# Truncating a bubble-chain series: the Adler function and the MS beta function

In large-$N$ QED, bubble chains give the Adler function a factorially divergent series in the coupling. One adds terms down to the smallest and stops.

The same chains enter the minimal-subtraction beta function for $N$ massless Dirac flavours,

$$\mu\frac{dK}{d\mu}=\frac{2K^2}{3}\left[1+\frac{F_1(K)}{N}+\dots\right],\qquad K=\frac{\alpha N}{\pi},$$

but the stopping rule changes. Here $F_1=\int_0^{K/3}I(x)\,dx$, and its expansion converges up to $K=15/2$, where the upper limit meets the pole in (a).

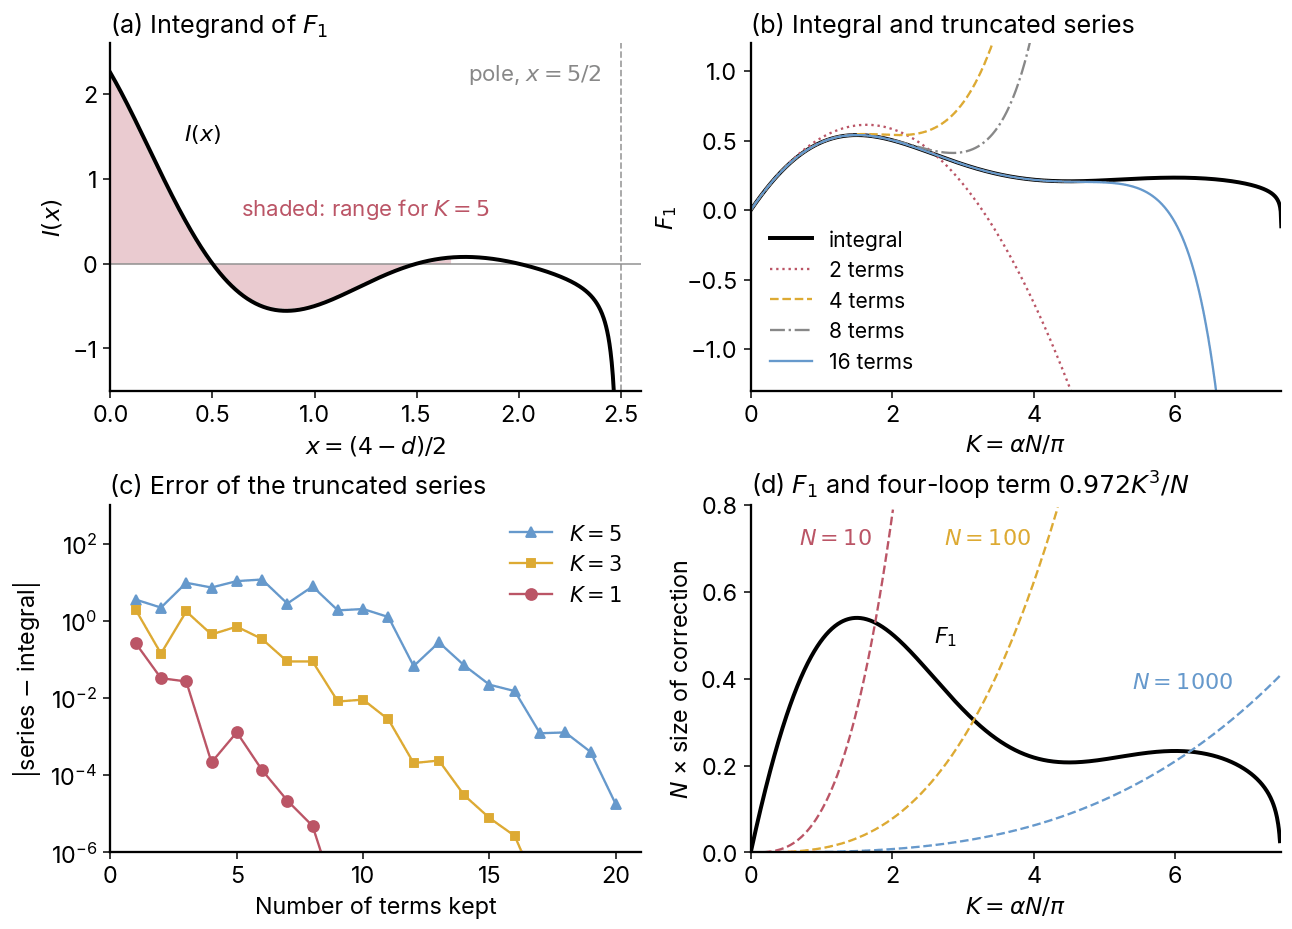

**Number of terms.** At $K=5$, read $F_1$ from the black curve in (b) and take half of it as the tolerance. Then follow the blue triangles in (c) to the point from which they stay below it. The dip at 12 terms does not qualify, because the next point climbs back out. An early stop, sound for the Adler function, would land on the plateau at the left, where the error exceeds $F_1$ itself.

**Coupling.** The pole fixes the eventual error ratio per added term at $2K/15$, or $2/3$ for $K=5$. The triangles fall faster: from about $10$ at 6 terms to about $2\times10^{-5}$ at 20, a mean factor of $(2\times10^{-6})^{1/14}\approx0.4$. The pole's residue is only $0.047$, so even at 20 terms its slow tail has yet to take over. The slope in (c) therefore cannot be used to infer the radius of convergence.

**Flavour number.** $N$ leaves $F_1$ unchanged but decides whether its accuracy matters. The dashed curves in (d) show the size of one known term of the next order in $1/N$. For $N=100$, find where it overtakes $F_1$: $K=5$ lies well beyond. For $N=1000$ it is still more than half of $F_1$ there. As with the Adler function, summing one order in $1/N$ does not control the next.